# Logarithmic width of a clamped single-event transient

## 1. Model and statement

A particle strike frees charge near the drain of a transistor that is off. The drain collects this charge, and the collection current competes with the transistor that holds the logic level. The quantity sought is the time for which the collection current is the larger of the two.

Take the output node of a minimum-size two-input NAND gate with one input low and the other high. The series pull-down is off, one pull-up transistor conducts, and the correct output is the supply voltage $V_{DD}$. The wrong rail is ground. The node voltage $V$ is measured from ground. The strike occurs at $t=0$, with $V=V_{DD}$ before it, and the inputs stay fixed.

**P1, collection.** For $t\ge 0$ the current

$$I(t)=I_0\,e^{-t/\tau},\qquad I_0=\frac{Q}{\tau} \tag{1}$$

leaves the node, whatever the value of $V$. The collection time $\tau$ and the collected charge $Q=\int_0^\infty I\,dt$ are positive constants.

**P2, drive.** The pull-up feeds a restoring current $I_r$ into the node. For $V<V_{DD}$ it equals a constant $I_d>0$. At $V=V_{DD}$ it takes the value between $0$ and $I_d$ that keeps the node there, or $I_d$ if no such value suffices.

**P3, clamp.** The node cannot go below ground. A clamp feeds a current $I_c\ge 0$ into the node at $V=0$ and none at $V>0$. It stores no charge: what it has passed has no effect on later currents.

**P4, node.** The node has a constant capacitance $C$ to ground, and no further current reaches it.

Kirchhoff's current law at the node reads

$$C\,\frac{dV}{dt}=I_r+I_c-I. \tag{2}$$

Measure charges in units of $\tau I_d$, the charge that the drive delivers in one collection time:

$$a=\frac{Q}{\tau I_d}=\frac{I_0}{I_d},\qquad c=\frac{CV_{DD}}{\tau I_d}. \tag{3}$$

Three durations are to be distinguished:

- the **overdriven interval** $w$, the total time for which $I>I_d$;
- the **clamped interval** $w_c$, the total time for which $V=0$;
- the **pulse width** $P$, the total time for which $V<V_{DD}/2$.

**Result.** Under P1–P4,

$$\boxed{\,w=\tau\ln\frac{Q}{\tau I_d}\quad\text{for } Q>\tau I_d\,} \tag{4}$$

and $w=0$ for $Q\le\tau I_d$. When the time to discharge and recharge the node is dropped ($C\to0$), both $w_c$ and $P$ equal $w$.

A low output struck towards the supply obeys the same equations after the replacement $V\to V_{DD}-V$, with all currents reversed, the clamp at the supply rail and $I_d$ the drive of the pull-down.

## 2. First derivation: integrating the node equation

Method: keep $C>0$, follow $V(t)$ through fall, clamp and recovery, and let $C\to0$ at the end.

### No transient for $a\le1$

For $a\le1$, (1) gives $I\le I_0\le I_d$ at all times. By P2 the pull-up matches the collection current, the right side of (2) vanishes, and $V$ stays at $V_{DD}$. All three durations are zero. From here on $a>1$.

### Fall

At $t=0$ the collection current exceeds $I_d$, so the node leaves the supply rail. Between the rails $I_r=I_d$ and $I_c=0$. Integrating (2) from $0$ to $t$ gives

$$C\,[V_{DD}-V(t)]=S(t),\qquad S(t)=Q\left(1-e^{-t/\tau}\right)-I_d\,t. \tag{5}$$

$S$ is the surplus of collected charge over restored charge. Its derivatives are

$$S'=I-I_d,\qquad S''=-\frac{I}{\tau}<0 .$$

So $S$ is strictly concave, starts from $S(0)=0$ with positive slope, and has a single maximum. Call its time $t_*$. Setting $S'=0$,

$$\frac{Q}{\tau}\,e^{-t_*/\tau}=I_d\quad\Longrightarrow\quad t_*=\tau\ln a. \tag{6}$$

Insert $e^{-t_*/\tau}=1/a$ and $Q=a\tau I_d$ in (5):

$$S(t_*)=\tau I_d\,G,\qquad G=a-1-\ln a. \tag{7}$$

$G$ vanishes at $a=1$ and has $dG/da=1-1/a>0$ for $a>1$. It is therefore positive and increases with $Q$.

Reaching ground takes the surplus $CV_{DD}=\tau I_d\,c$. There are two cases.

- $G\le c$: the node turns round at $t_*$, at the voltage $V_{DD}(1-G/c)$, and spends no time on the clamp. It dips below half supply if $G>c/2$.
- $G>c$: the node reaches ground at the time $t_1<t_*$ fixed by $S(t_1)=CV_{DD}$.

Take $G>c$. For any fixed $a>1$ this holds once $C$ is small enough.

### Clamp and release

At ground $I_r=I_d$. While the node stays there, $dV/dt=0$, and (2) fixes the clamp current:

$$I_c(t)=I(t)-I_d. \tag{8}$$

For $t_1<t<t_*$ this current is positive, as P3 requires. The node cannot lift off in this interval: at any $V>0$ the clamp current would be zero, and (2) would give $C\,dV/dt=I_d-I<0$.

For $t>t_*$ the right side of (8) is negative, which P3 forbids. The clamp current is then zero, $C\,dV/dt=I_d-I>0$, and the node rises.

The release therefore occurs at $t_*$. Since $I$ decreases monotonically, $I>I_d$ holds on $0\le t<t_*$ and at no later time. Hence

$$w=t_*=\tau\ln\frac{Q}{\tau I_d},\qquad w_c=w-t_1. \tag{9}$$

This is (4). The capacitance sets the time of arrival at the rail and drops out of the time of release.

The charge passed by the clamp is the integral of (8):

$$Q_c=S(w)-S(t_1)=\tau I_d\,(G-c). \tag{10}$$

### Recovery

Count time from the release, $z=(t-w)/\tau$. By (6) the remaining collection current is $I=I_d\,e^{-z}$. Integrating (2) from $V=0$ at $z=0$ gives

$$CV=\tau I_d\,g(z),\qquad g(z)=\int_0^z\left(1-e^{-u}\right)du=z-1+e^{-z}. \tag{11}$$

$Q$ does not appear, so all strikes that reach the clamp have the same recovery edge. The function $g$ increases without bound for $z>0$. The node returns to $V_{DD}$ when $g=c$ and stays there, because $I<I_d$ from then on.

Let $t_f$ be the time of the falling crossing of half supply and $z_r$ the scaled time of the rising crossing. From (5) and (11),

$$P=w+\tau z_r-t_f,\qquad S(t_f)=\tfrac12CV_{DD},\qquad g(z_r)=\frac c2, \tag{12}$$

with $0<t_f<t_1$ and $z_r>0$.

### Bounds on the two edges

**Falling edge.** A concave function lies above its chord. On $0\le t\le w$ this gives $S(t)\ge\tau I_d\,G\,t/w$. Apply it at $t_1$ and at $t_f$:

$$t_1\le\frac{c}{G}\,w,\qquad t_f\le\frac{c}{2G}\,w. \tag{13}$$

**Rising edge, lower bound.** We have $g(0)=g'(0)=0$ and $g''=e^{-z}\le1$, so $g\le z^2/2$. With $g(z_r)=c/2$ this gives $z_r\ge\sqrt c$.

**Rising edge, upper bound.** Define

$$k(z)=(2+z)\,g(z)-z^2=z-2+(2+z)\,e^{-z}.$$

Then $k(0)=0$, and $k'=1-(1+z)e^{-z}\ge0$ because $e^z\ge1+z$. So $g\ge z^2/(2+z)$ for $z\ge0$. At $z_r$ this reads $z_r^2-\tfrac12c\,z_r-c\le0$, and therefore

$$z_r\le\frac c4+\sqrt{\frac{c^2}{16}+c}\le\frac c2+\sqrt c .$$

Together,

$$\sqrt c\le z_r\le\sqrt c+\frac c2. \tag{14}$$

### The limit of zero capacitance

Insert (13) and (14) in (9) and (12):

$$0\le w-w_c\le\frac{c}{G}\,w,\qquad \tau\sqrt c-\frac{c}{2G}\,w\le P-w\le\tau\left(\sqrt c+\frac c2\right). \tag{15}$$

At fixed $a>1$ all these bounds tend to zero with $c$. Hence $w_c\to w$ and $P\to w$ as $C\to0$, which completes the first derivation.

The two bounds on $P-w$ share their leading term:

$$P=w+\sqrt{\frac{\tau\,CV_{DD}}{I_d}}+O(c)\,\tau .$$

The correction goes as the square root of $C$. The reason is in (11): the net recharging current $I_d(1-e^{-z})$ starts from zero at the release, so the voltage starts quadratically in time.

## 3. Second derivation: moments of the collection current

Method: set $C=0$ from the start, treat the time spent above a current level as an unknown function of that level, and recover this function from integrals of powers of the current. No voltage waveform is integrated and no crossing time is solved for.

### Reduction to a level problem

With $C=0$, (2) becomes the algebraic balance $I=I_r+I_c$ at each instant.

- If $I>I_d$, then $I_c=I-I_r\ge I-I_d>0$. By P3 the node is at $V=0$.
- If $I<I_d$, then $I_r=I-I_c<I_d$. By P2 the node is at $V=V_{DD}$.

The state of the node is thus a function of the present current. For a level $J>0$ define the time spent above that level,

$$D(J)=\int_0^\infty H\big(I(t)-J\big)\,dt, \tag{16}$$

where $H(x)=1$ for $x>0$ and $H(x)=0$ otherwise. By definition $w=D(I_d)$. The two rules above give $w_c=P=D(I_d)$ as well, provided the instants with $I=I_d$ add up to zero time. That proviso is checked after (21).

Two properties follow from (16). First, $D$ does not increase with $J$. Second, $J\,H(I-J)\le I$ gives $J\,D(J)\le Q$, so $D$ is finite.

### Moments from the rate law

Use P1 in the form of a rate law. Let $q(t)$ be the charge still to be collected, with $q(0)=Q$, and let it drain at the rate $I=-dq/dt=q/\tau$. Then

$$\frac{dI}{dt}=-\frac{I}{\tau},\qquad I(0)=I_0=\frac Q\tau. \tag{17}$$

The solution of (17) is not needed. By uniqueness of solutions, $I$ cannot reach the constant solution $0$ in finite time, so it stays positive and decreases. Its limit must be a zero of the right side, so $I\to0$.

For real $s>0$ define the moment

$$m(s)=\int_0^\infty\left(\frac{I}{I_0}\right)^{s}dt .$$

The chain rule and (17) give

$$\frac{d}{dt}\left(\frac{I}{I_0}\right)^{s}=-\frac{s}{\tau}\left(\frac{I}{I_0}\right)^{s}.$$

Integrate over all $t\ge0$. The left side gives $0-1$ and the right side gives $-s\,m(s)/\tau$. Hence

$$m(s)=\frac{\tau}{s}. \tag{18}$$

At $s=1$ this returns the collected charge, $I_0\,m(1)=Q$.

### The same moments, summed by level

For $0<I\le I_0$, a power of the current can be written as an integral over the levels that lie below it:

$$\left(\frac{I}{I_0}\right)^{s}=s\int_0^{I_0}\left(\frac{J}{I_0}\right)^{s-1}H(I-J)\,\frac{dJ}{I_0}.$$

Integrate over time. The integrand is non-negative, so Tonelli's theorem allows the two integrals to be exchanged. The time integral is then (16), and

$$m(s)=s\int_0^{I_0}\left(\frac{J}{I_0}\right)^{s-1}D(J)\,\frac{dJ}{I_0}. \tag{19}$$

Substitute $J=I_0e^{-y}$, so that $dJ/I_0=-e^{-y}dy$, and write $f(y)=D(I_0e^{-y})$. The range $0<J<I_0$ becomes $0<y<\infty$. Equating (19) with (18) and dividing by $s$,

$$\int_0^\infty e^{-sy}f(y)\,dy=\frac{\tau}{s^2}\qquad(s>0). \tag{20}$$

The left side is the Laplace transform of the unknown duration, taken with respect to the logarithm of the level.

### Inversion

Continued to complex $s$, the right side of (20) has one singularity, a double pole at $s=0$. For $y>0$ the inversion contour closes in the left half-plane. Expanding $e^{sy}=1+sy+\dots$ gives the residue:

$$\operatorname*{Res}_{s=0}\ \frac{\tau\,e^{sy}}{s^2}=\tau y .$$

One integration by parts confirms that $\int_0^\infty\tau y\,e^{-sy}dy=\tau/s^2$.

By Lerch's theorem, two locally integrable functions with the same Laplace transform agree almost everywhere. So $f(y)=\tau y$ almost everywhere. Now $f$ is monotonic, so its value at any $y>0$ lies between its values at points on either side where the equality holds. These points can be taken arbitrarily close to $y$, and $\tau y$ is continuous. Hence $f(y)=\tau y$ at every $y>0$.

Return to $J$ through $y=\ln(I_0/J)$. Since $I$ does not exceed $I_0$, no time is spent above a level $J\ge I_0$. Thus

$$D(J)=\begin{cases}\tau\ln(I_0/J), & 0<J<I_0,\\ 0, & J\ge I_0.\end{cases} \tag{21}$$

The time spent at $I=I_d$ equals the jump of $D$ at $J=I_d$. The function (21) is continuous, so this time is zero and the proviso stated after (16) is met. Setting $J=I_d$ and $I_0=Q/\tau$,

$$w=w_c=P=\tau\ln\frac{Q}{\tau I_d}\qquad(Q>\tau I_d),$$

and all three vanish for $Q\le\tau I_d$. This completes the second derivation.

### Cross-check through the charge budget

At $C=0$ the clamp carries the part of the current above $I_d$, and the pull-up carries the part below. A slice of levels of thickness $dJ$ holds the charge $D(J)\,dJ$. An antiderivative of $\ln(I_0/J)$ is $J\ln(I_0/J)+J$, so the charges through the clamp and through the pull-up are

$$Q_c=\int_{I_d}^{I_0}D\,dJ=\tau I_d\,(a-1-\ln a),\qquad Q_r=\int_0^{I_d}D\,dJ=I_d\,w+\tau I_d. \tag{22}$$

The first agrees with (10) at $c=0$. The second is the full drive during $w$ plus the charge $\tau I_d$ still uncollected at the release. Their sum is $a\tau I_d=Q$.

## 4. The NAND gate in numbers

The drive of one pull-up is $I_d$ = 50 µA. Assume for the model gate a collection time $\tau$ = 50 ps, a node capacitance $C$ = 0.5 fF and a supply $V_{DD}$ = 1 V. The numbers below belong to this model.

**Thresholds.** The charge unit is $\tau I_d$ = 2.50 fC, and $c$ = 0.20. The node leaves the supply rail for $Q$ above $\tau I_d$. Solving $G=c/2$ shows that it crosses half supply for $Q$ above 3.79 fC. Solving $G=c$ shows that it is clamped for $Q$ above 4.43 fC.

**One strike.** Take $Q$ = 20 fC.

- The peak current is $I_0$ = 400 µA, so $a$ = 8.0 and $G$ = 4.92. The condition $G>c$ holds.
- The node passes half supply at $t_f$ = 0.72 ps and reaches ground at $t_1$ = 1.45 ps.
- It is released at $w$ = 104.0 ps. By (10) the clamp has then passed 11.8 fC.
- It regains half supply $\tau z_r$ = 24.2 ps later, so $P$ = 127.4 ps.
- The difference $P-w$ = 23.4 ps lies between the bounds (15), which are 20.2 ps and 27.4 ps.

**Dependence on charge.** Equations (9) and (12) give:

| $Q$ (fC) | $w$ (ps) | $w_c$ (ps) | $P$ (ps) |
|---|---|---|---|
| 5 | 34.7 | 21.5 | 53.2 |
| 10 | 69.3 | 65.8 | 91.8 |
| 20 | 104.0 | 102.5 | 127.4 |
| 40 | 138.6 | 138.0 | 162.5 |
| 80 | 173.3 | 173.0 | 197.3 |

Each doubling of $Q$ adds $\tau\ln2$ = 34.7 ps to $w$. As $a$ grows, $(\ln a)/G\to0$, so by (13) $t_1$ and $t_f$ tend to zero. Then $w_c$ approaches $w$, and $P-w$ approaches the constant $\tau z_r$.

The durations $w$, $w_c$ and $P$ are plotted against $Q$ on a logarithmic axis, from just above the clamping threshold of 4.43 fC, at fixed $\tau$ = 50 ps, $I_d$ = 50 µA and $c$ = 0.20. The overdriven interval is the straight line (4), which $w_c$ joins after rising steeply from zero at the threshold. At large $Q$ the pulse width runs parallel to this line, higher by the recovery time $\tau z_r$ = 24.2 ps.

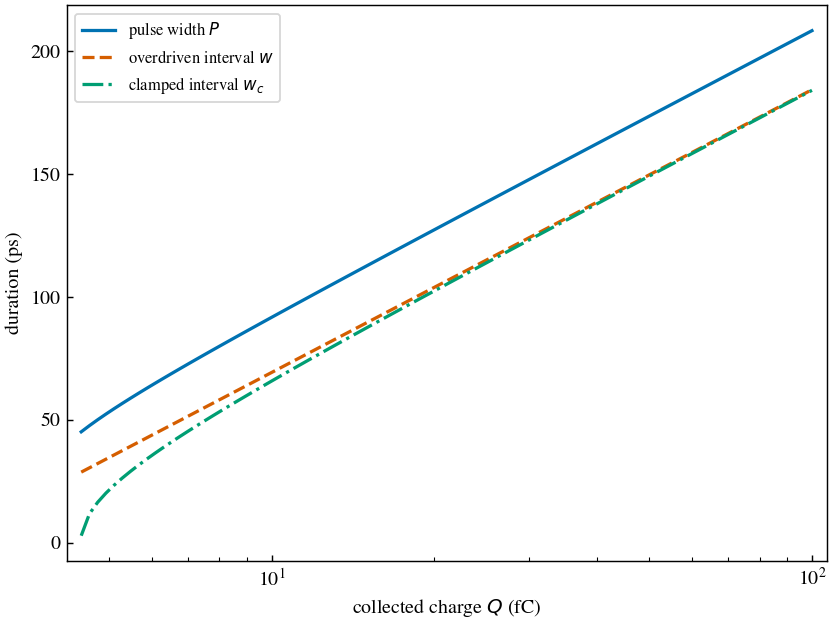

**Dependence on drive.** With both inputs low, two pull-ups conduct and the drive is $2I_d$. For $a>2$ this shortens $w$ by $\tau\ln2$, to 69.3 ps for the strike above. Halving $w$ requires $a\to\sqrt a$, that is, a drive of $I_d\sqrt a$ = 141 µA.

**Dependence on collection time.** At fixed $Q$ and $I_d$, (4) gives $\partial w/\partial\tau=\ln a-1$. This derivative falls as $\tau$ grows and vanishes at $a=e$. Hence $w\le Q/(eI_d)$ for any $\tau$, with $e$ the base of natural logarithms. For the strike above this bound is 147 ps.

## 5. What each route assumes

### Premises common to both

Both routes take the collection current to be independent of the node voltage, with a single time constant (P1). Both take fixed inputs, a drive that is constant below the supply rail (P2), and a clamp without memory (P3). The logarithm applies for $Q>\tau I_d$.

**Role of P3.** Replace the clamp by an element that holds $V=0$ but stores the surplus, so that the pull-up must repay it before the node can rise. Take $C=0$. The stored charge is $S(t)$, and the node leaves ground at the time $t_s>w$ where $S(t_s)=0$. By (5),

$$t_s=\tau a\left(1-e^{-t_s/\tau}\right).$$

Since $t_s>w$, we have $0<e^{-t_s/\tau}<1/a$, and therefore

$$\frac{Q}{I_d}-\tau<t_s<\frac{Q}{I_d}.$$

The time at the wrong rail now grows linearly with $Q$. For the strike of Section 4 it is 399.9 ps, against $w$ = 104.0 ps. The logarithmic time at the rail thus rests on the clamp disposing of the charge $Q_c$.

**Role of P2.** Replace the constant drive by $I_r=I_d(1-V/V_{DD})$, again with $C=0$ and $a>1$. For $I>I_d$ the node is at ground as before, so $w_c=w$. For $I<I_d$ the balance gives $V=V_{DD}(1-I/I_d)$. Half supply is regained when $I=I_d/2$, so $P=w+\tau\ln2$. The clamped interval depends on the drive at the wrong rail, whereas the equality $P=w$ uses the constancy of the drive between the rails.

### The first route

- It uses the waveform (1) instant by instant. The monotonic decay gives a single crossing of $I_d$ and the concavity of $S$.
- It uses a constant capacitance $C>0$ (P4) and the condition $G>c$, so that the node reaches the rail before the release.
- It takes the limit $C\to0$ last, at fixed $a>1$.
- Its release step, from (8) to (9), involves neither $C$ nor the shape of the falling edge. The edge formulas (5) and (11) use both the constant drive and the constant capacitance.

From these premises it gives the instants of arrival and release, the recovery edge, and the bounds (15) on the error made by dropping the recharge time.

### The second route

- It sets $C=0$ first, so that the state of the node is a function of the present current. It therefore contains no edge times and no condition like $G>c$.
- It uses the current through its peak $I_0$ and the moments (18), for all $s>0$. The rate law (17) serves to supply these.
- It needs a non-negative current to write its powers as integrals over levels, and a finite, monotonic $D$ for the inversion.

From these premises it gives a total duration, without locating that duration in time. Any non-negative waveform with the same peak and the same moments has the same $D(J)$. As an example, extend the time integrals over the whole axis and take

$$I=I_0\,e^{t/\tau_1}\quad(t<0),\qquad I=I_0\,e^{-t/\tau_2}\quad(t\ge0),$$

with positive $\tau_1$ and $\tau_2$ such that $\tau_1+\tau_2=\tau$. Its moments are $m(s)=\tau_1/s+\tau_2/s=\tau/s$, and its charge is $I_0\tau=Q$, so (21) applies unchanged. This current exceeds $I_d$ from $t=-\tau_1\ln a$ to $t=\tau_2\ln a$. The release comes earlier after the peak than in (6), and the overdriven interval is again $w=\tau\ln[Q/(\tau I_d)]$.